# Thermal mismatch stress between two tin grains in one joint

Two bonded grains of the same material stress each other under a uniform temperature change when their free thermal strains along the bond differ. This page derives that stress for a model solder joint of two tin grains, starting from the symmetry of one grain, and evaluates it for cold storage after reflow.

## Geometry, conventions and premises

The grains are rectangular slabs of length $L$ along $x$ and width $b$ along $y$, lying side by side. Grain 1 fills $0<z<h_1$ and grain 2 fills $-h_2<z<0$, so their interface is the plane $z=0$. The loading direction is $x$, with unit vector $\mathbf n$. Tensile stress and elongation count as positive. The temperature change is $\Delta T=T-T_0$, which is negative for cooling.

- **P1, crystal.** Each tin grain is modelled as a homogeneous single crystal with a fourfold rotation axis, called the $c$ axis. The grains have the same material constants and differ in orientation. The $c$ axis of grain $i$ makes the angle $u_i$ with $x$. An axis has no sense of direction, so we take $0\le u_i\le\pi/2$.
- **P2, temperature.** The temperature $T$ is uniform, and both grains are free of stress at the reference temperature $T_0$.
- **P3, linear thermoelasticity.** Strains are small and are the sum of an elastic and a thermal part. There is no creep or plastic flow, and the elastic and expansion coefficients are constant between $T_0$ and $T$.
- **P4, loading along one direction.** All stress components other than $\sigma_{xx}$ vanish. The strain components other than $\varepsilon_{xx}$ are left free, and no matching condition is imposed on them at the interface.
- **P5, bond.** The displacement along $x$ is continuous across the interface.
- **P6, no bending.** The pair is held straight, and $\varepsilon_{xx}$ is uniform within each grain.
- **P7, no net force.** The surroundings act on the end faces with zero net force along $x$. They supply the couple that P6 requires.

## Step 1: the expansion tensor of one grain

By P3, an unloaded grain acquires the strain $\boldsymbol\alpha\,\Delta T$. The expansion tensor $\boldsymbol\alpha$ is symmetric because strain is symmetric. Take Cartesian crystal axes $X,Y,Z$ with $Z$ along $c$. A quarter turn about $c$ has the matrix

$$
Q=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix},
$$

and it transforms the tensor into

$$
Q\boldsymbol\alpha Q^{\mathsf T}=
\begin{pmatrix}
\alpha_{YY}&-\alpha_{XY}&-\alpha_{YZ}\\
-\alpha_{XY}&\alpha_{XX}&\alpha_{XZ}\\
-\alpha_{YZ}&\alpha_{XZ}&\alpha_{ZZ}
\end{pmatrix}.
$$

Neumann's principle states that a property tensor of a crystal is unchanged by the crystal's symmetry operations. By P1 the transformed matrix therefore equals $\boldsymbol\alpha$.

Compare the entries. The diagonal gives $\alpha_{XX}=\alpha_{YY}$. The $XY$ entry gives $\alpha_{XY}=-\alpha_{XY}$, so it vanishes. The remaining entries give $\alpha_{XZ}=-\alpha_{YZ}$ and $\alpha_{YZ}=\alpha_{XZ}$, so both vanish. Writing $\alpha_a$ for the coefficient perpendicular to $c$ and $\alpha_c$ for the coefficient along it, we have

$$
\boldsymbol\alpha=\operatorname{diag}(\alpha_a,\alpha_a,\alpha_c). \tag{1}
$$

## Step 2: expansion along the loading direction

A small displacement gradient $G$ carries a material fibre $\ell\,\mathbf n$ into $\ell(\mathbf n+G\mathbf n)$. To first order in $G$, the new length is $\ell(1+\mathbf n\cdot G\mathbf n)$. The antisymmetric part of $G$ contributes nothing to this product, and the symmetric part is the strain tensor $\boldsymbol\varepsilon$. The relative elongation of the fibre is thus $\mathbf n\cdot\boldsymbol\varepsilon\,\mathbf n$, and the expansion coefficient along it is $\mathbf n\cdot\boldsymbol\alpha\,\mathbf n$.

In the crystal axes, a direction at angle $u$ to $c$ and azimuth $\varphi$ about it is

$$
\mathbf n=(\sin u\cos\varphi,\ \sin u\sin\varphi,\ \cos u).
$$

Equation (1) then gives

$$
\alpha(u)=\alpha_a\sin^2u\,(\cos^2\varphi+\sin^2\varphi)+\alpha_c\cos^2u .
$$

The azimuth drops out, and with $\sin^2u=1-\cos^2u$,

$$
\alpha(u)=\alpha_a+(\alpha_c-\alpha_a)\cos^2u. \tag{2}
$$

We abbreviate $\alpha_i=\alpha(u_i)$. If the grains were separate, their strains along $x$ would be $\alpha_1\Delta T$ and $\alpha_2\Delta T$. Their difference defines the mismatch strain $m$. The constant term of (2) cancels in it:

$$
m=(\alpha_2-\alpha_1)\Delta T=-(\alpha_c-\alpha_a)\,g\,\Delta T,
\qquad g=\cos^2u_1-\cos^2u_2. \tag{3}
$$

We call $g$ the orientation factor.

## Step 3: stress and strain in one grain

With the compliance tensor $S$ and summation over repeated Cartesian indices, P3 reads

$$
\varepsilon_{jk}=S_{jkpq}\,\sigma_{pq}+\alpha_{jk}\,\Delta T .
$$

By P4 the stress tensor is $\sigma_{pq}=\sigma\,n_pn_q$, where $\sigma=\sigma_{xx}$. Contracting with $n_jn_k$ selects the strain along $x$. For grain $i$ the result is

$$
\varepsilon_i=\frac{\sigma_i}{E_i}+\alpha_i\Delta T,
\qquad
\frac1{E_i}=S^{(i)}_{jkpq}\,n_jn_kn_pn_q. \tag{4}
$$

This defines $E_i$ as Young's modulus of grain $i$ along $x$. It depends on how the crystal is oriented, so $E_1$ and $E_2$ are kept distinct although the material is the same. The elastic energy per unit volume is $\sigma_i^2/(2E_i)$. We take the crystal to be elastically stable, meaning that this energy is positive for any nonzero stress, and hence $E_i>0$.

## Step 4: the bond and the force balance

By P5 the two grains have the same displacement along $x$ at every point of the interface. Differentiating this equality with respect to $x$ shows that their strains $\varepsilon_{xx}$ agree there. By P6 each strain is uniform within its grain, so one common strain describes the pair:

$$
\varepsilon_1=\varepsilon_2=\varepsilon .
$$

Equation (4) then gives a uniform stress in each grain,

$$
\sigma_i=E_i(\varepsilon-\alpha_i\Delta T). \tag{5}
$$

This field satisfies local equilibrium, because its one nonzero component does not vary with $x$. It also satisfies continuity of traction at the interface, because $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ vanish on both sides.

The axial force $N$ is the sum of stress times cross-section over the two grains. By P7,

$$
N=b\,(h_1\sigma_1+h_2\sigma_2)=0. \tag{6}
$$

## Step 5: solving for the stresses

Insert (5) into (6) and divide by $b$:

$$
h_1E_1(\varepsilon-\alpha_1\Delta T)+h_2E_2(\varepsilon-\alpha_2\Delta T)=0 .
$$

Solving for the common strain gives

$$
\varepsilon=\frac{h_1E_1\alpha_1+h_2E_2\alpha_2}{h_1E_1+h_2E_2}\,\Delta T. \tag{7}
$$

The pair thus takes the mean of the two free strains, weighted by the stiffnesses $h_iE_i$. Subtract $\alpha_1\Delta T$ over the common denominator. The terms in $h_1E_1$ cancel and leave

$$
\varepsilon-\alpha_1\Delta T=\frac{h_2E_2(\alpha_2-\alpha_1)\Delta T}{h_1E_1+h_2E_2}
=\frac{h_2E_2\,m}{h_1E_1+h_2E_2}.
$$

Multiplication by $E_1$ gives $\sigma_1$, and (6) gives $\sigma_2=-h_1\sigma_1/h_2$:

$$
\sigma_1=\frac{h_2E_1E_2\,m}{h_1E_1+h_2E_2},
\qquad
\sigma_2=-\frac{h_1E_1E_2\,m}{h_1E_1+h_2E_2}. \tag{8}
$$

From here on the grains are equally thick, $h_1=h_2=h$. The thickness cancels, and the stresses are equal and opposite:

$$
\sigma_1=-\sigma_2=E^*m=-E^*(\alpha_c-\alpha_a)\,g\,\Delta T,
\qquad E^*=\frac{E_1E_2}{E_1+E_2}. \tag{9}
$$

Their common magnitude is

$$
\boxed{\;|\sigma|=\frac{E_1E_2}{E_1+E_2}\,|\alpha_c-\alpha_a|\,\left|\cos^2u_1-\cos^2u_2\right|\,|\Delta T|\;} \tag{10}
$$

Equation (10) holds for equally thick grains under premises P1 to P7.

## Step 6: stored energy and restraining couple

For any common strain $\varepsilon$, the elastic energy of the pair follows from (5) and the energy density of Step 3:

$$
U(\varepsilon)=\frac{bhL}{2}\left[E_1(\varepsilon-\alpha_1\Delta T)^2+E_2(\varepsilon-\alpha_2\Delta T)^2\right].
$$

Its first derivative is $dU/d\varepsilon=LN$, and its second derivative, $bhL(E_1+E_2)$, is positive. The force balance (6) therefore selects the state of least elastic energy. In that state the mean energy per unit volume is

$$
w=\frac{U}{2bhL}=\frac{\sigma_1^2}{4}\left(\frac1{E_1}+\frac1{E_2}\right)=\frac{E^*m^2}{4}, \tag{11}
$$

where we used $1/E^*=1/E_1+1/E_2$ and (9).

The forces in the two grains cancel, but they act along different lines. Their moment about the $y$ axis is

$$
M=b\left(\sigma_1\int_0^h z\,dz+\sigma_2\int_{-h}^0 z\,dz\right)
=\frac{bh^2}{2}(\sigma_1-\sigma_2)=\sigma_1bh^2. \tag{12}
$$

This is the couple that the surroundings supply under P7 to keep the pair straight.

## Consequences

**Sign.** Suppose $\alpha_c>\alpha_a$ and $u_1<u_2$, so that $g>0$. On cooling, (9) gives $\sigma_1>0$. The grain whose $c$ axis lies closer to $x$ would contract more if it were free, so the bond holds it in tension and puts its neighbour in compression. Heating above $T_0$ reverses both signs.

**Size.** None of $h$, $b$ and $L$ appears in (10). Scaling the model joint down leaves the stress unchanged.

**Sharing of the mismatch.** The elastic strains are

$$
\frac{\sigma_1}{E_1}=\frac{E_2}{E_1+E_2}\,m,
\qquad
\frac{\sigma_2}{E_2}=-\frac{E_1}{E_1+E_2}\,m .
$$

Their difference is $m$, and the softer grain takes the larger share. With $E_{\min}$ and $E_{\max}$ the smaller and larger modulus, $E^*=E_{\min}/(1+E_{\min}/E_{\max})$. It follows that $E_{\min}/2\le E^*<E_{\min}$.

**Orientation.** Using $\cos^2u=(1+\cos2u)/2$ and the formula for a difference of cosines,

$$
g=\tfrac12(\cos2u_1-\cos2u_2)=\sin(u_1+u_2)\,\sin(u_2-u_1). \tag{13}
$$

The stress vanishes when $u_1=u_2$, even if the two $c$ axes point in different directions on the same cone about $x$. The largest value, $|g|=1$, occurs when one $c$ axis is parallel to $x$ and the other is perpendicular to it.

Let $\theta\le\pi/2$ be the angle between the two $c$ axes. The triangle inequality for angles between lines gives $|u_2-u_1|\le\theta$, so (13) implies $|g|\le\sin\theta$. Equality is reached when both axes lie in one plane with $x$, on the same side of it, at $u_1=\pi/4-\theta/2$ and $u_2=\pi/4+\theta/2$. The angle between the axes thus bounds the orientation factor without fixing it.

**Random orientations.** Suppose the two $c$ axes are independent and uniformly distributed over directions. The element of solid angle is proportional to $\sin u\,du$, so $\mu=\cos u$ is uniform between 0 and 1. The regions $\mu_1>\mu_2$ and $\mu_2>\mu_1$ contribute equally to the mean of $|g|$, which gives

$$
\langle|g|\rangle=2\int_0^1\!d\mu_1\int_0^{\mu_1}(\mu_1^2-\mu_2^2)\,d\mu_2
=\frac43\int_0^1\mu_1^3\,d\mu_1=\frac13. \tag{14}
$$

**Temperature cycles.** Equation (9) is linear in $T$. If P3 holds throughout a cycle between temperatures $T_A$ and $T_B$, each grain sees the stress range $E^*|\alpha_c-\alpha_a|\,|g|\,|T_A-T_B|$. The reference temperature $T_0$ sets the mean stress of the cycle and drops out of its range.

## Numerical illustration: cold storage after reflow

A reflowed joint is stored at −40 °C. We assume that it has rested after reflow and is free of stress at $T_0$ = 25 °C, and that it responds elastically from there on. Then $\Delta T$ = −65 K.

The following are assumed parameters of the model, so the results describe this model joint and are not measured properties of tin:

- expansion coefficients $\alpha_a$ = 1.5 × 10⁻⁵ K⁻¹ and $\alpha_c$ = 3.0 × 10⁻⁵ K⁻¹;
- angles $u_1$ = 20° and $u_2$ = 70°;
- moduli along $x$ of $E_1$ = 60 GPa and $E_2$ = 30 GPa;
- grain thickness $h$ = 0.1 mm and width $b$ = 0.2 mm.

The orientation factor is $g$ = 0.766, larger than the random mean of 1/3. Equation (3) gives the mismatch strain $m$ = 7.47 × 10⁻⁴, and the combined modulus is $E^*$ = 20 GPa. Equations (2), (7) and (9) give the state of each grain:

| Quantity | Grain 1 | Grain 2 |
|---|---|---|
| Expansion coefficient $\alpha_i$ (K⁻¹) | 2.82 × 10⁻⁵ | 1.68 × 10⁻⁵ |
| Free thermal strain $\alpha_i\Delta T$ | −0.00184 | −0.00109 |
| Common strain $\varepsilon$ | −0.00159 | −0.00159 |
| Elastic strain $\sigma_i/E_i$ | 2.49 × 10⁻⁴ | −4.98 × 10⁻⁴ |
| Stress $\sigma_i$ (MPa) | 14.9 | −14.9 |

The common strain lies between the two free strains. Grain 1 is kept from contracting fully, while grain 2 is shortened beyond its free contraction. The stored energy (11) is 2.79 kJ/m³, and the couple (12) that keeps the pair straight is 2.99 × 10⁻⁵ N·m.

The stress magnitude grows by 0.230 MPa for each kelvin between $T_0$ and the storage temperature. If the joint were instead free of stress at an assumed solidification temperature of 220 °C and obeyed P3 over the whole descent, (10) would give 59.8 MPa. With the stress-free state at 25 °C, the model joint in storage at −40 °C carries 14.9 MPa of tension in grain 1 and the same magnitude of compression in grain 2.

The angle $u_2$ is varied in the figure, which shows $\sigma_1=-\sigma_2$ from (9) for four values of $u_1$ at $\Delta T$ = −65 K, with the moduli held at $E_1$ = 60 GPa and $E_2$ = 30 GPa to isolate the orientation factor, although in a real crystal they also change with orientation. Each curve reaches zero at $u_2=u_1$, and grain 1 is in compression for smaller $u_2$ and in tension for larger $u_2$. With these moduli the magnitude is greatest, 19.5 MPa, when one $c$ axis is parallel to $x$ and the other is perpendicular to it.

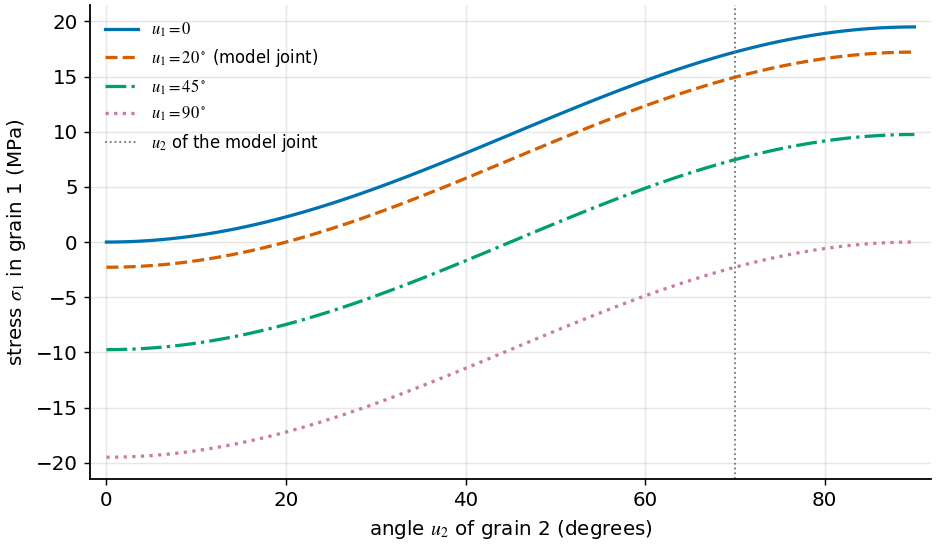

